# Why a depletion layer stops growing when the dopants can move

A positively charged grain boundary pushes positive carriers away. The curves come from a continuum model of one side of such a boundary, with round parameters: thermal energy 0.1 eV, relative permittivity 100, and equal bulk densities of singly charged carriers and dopants. The negative dopants are either mobile and in equilibrium, or frozen in a uniform distribution. The barrier is the energy a carrier needs to reach the boundary.

To give each layer one number, go to the height 0.5 in panels (a) and (b), midway between two grid lines, and read where each curve passes. There, half the carriers are missing. The eye manages about ±10 Å.

| Barrier (eV) | Mobile dopants (Å) | Frozen dopants (Å) |
|---:|---:|---:|
| 0.2 | 160 | 300 |
| 0.4 | 250 | 540 |
| 0.6 | 280 | 710 |

Now subtract neighbouring rows. With mobile dopants, the two equal increases in barrier move the half-way point by 90 Å and then 30 Å. With frozen dopants, the steps are 240 Å and 170 Å. Both sequences shrink, but one shrinks much faster.

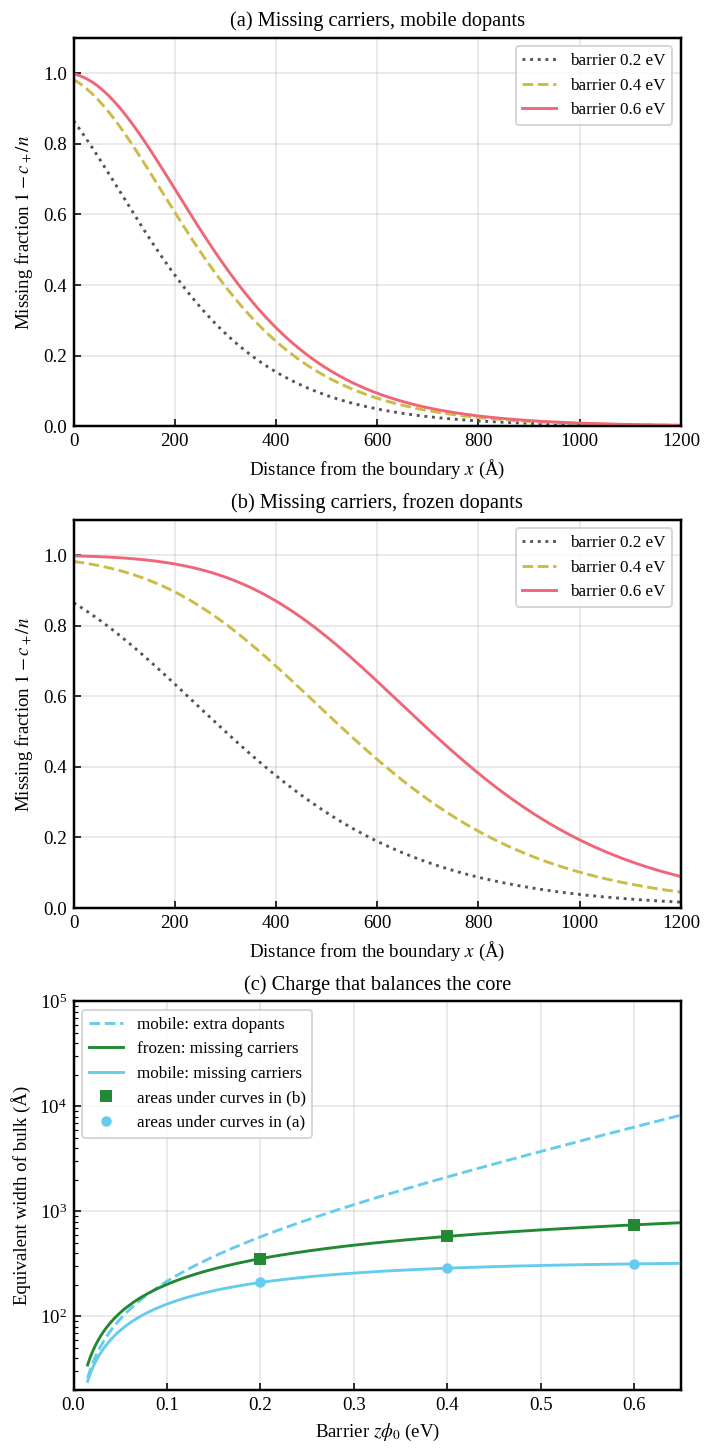

**What a step means.** In panel (b), measure the horizontal distance between the yellow and salmon curves at height 0.5, then again at 0.2. Within reading error, it is the same. The salmon curve is the yellow one pushed to the right, with a new piece added at the front. The grain beyond any point responds only to the potential at that point, not to how far away the boundary is. So raising the barrier from 0.4 to 0.6 eV leaves the old layer intact and inserts a slice in which the energy falls from 0.6 to 0.4 eV. The step in the table is the thickness of that slice.

**Why the mobile slices become so thin.** Mobile dopants gather where the potential is high. Their density grows as $e^{E/T}$, where $E$ is the local carrier energy and $T$ the thermal energy. An extra 0.2 eV therefore multiplies it by $e^2\approx7.4$. A denser charge bends the potential more sharply, and the distance needed for a given drop scales as one over the square root of the density. Each new slice should thus be thinner than the last by a factor of about $e\approx2.7$. The table gives $90/30=3$, as close as the readings permit.

Such a sequence has a finite sum. After the 30 Å slice come slices of about 11, 4 and 1.5 Å, and all the remaining ones together add only

$$\frac{30}{e-1}\ \text{Å}\approx17\ \text{Å}.$$

However high the barrier, the half-way point stays near 300 Å. This is why the solid light-blue line in panel (c), which counts the missing carriers as a thickness of emptied bulk, levels off.

**Why the frozen layer has no such limit.** Frozen dopants cannot gather. Once the carriers have gone, the charge density stays at its bulk dopant value, however high the potential. The slices still become thinner, because the field grows towards the boundary, but only slowly: at high barriers the total width grows as the square root of the barrier. That sum has no ceiling, and the green line keeps rising.

**Where the balancing charge goes.** A higher barrier requires more charge in the boundary core, and the grain must balance it. In panel (c), start at the light-blue circle at 0.6 eV and go straight up to the dashed line. The ratio of the two heights tells you how many extra dopants there are for each missing carrier. In this model the ratio is exactly $e^{E_0/2T}$, with $E_0$ the barrier, so you can check your reading against $e^3$. The depletion can stop growing because the dopants have taken over the work.

They can do so only while there is room for them. The exponential law assumes that few dopant sites are occupied. With one site per 64 Å$^3$, about 3% are filled at the boundary for a 0.6 eV barrier, but the same law already gives 19% at 0.8 eV. Beyond that, crowding limits the charge density, and the slices no longer thin by the same factor. The ceiling belongs to dopants that are both mobile and dilute.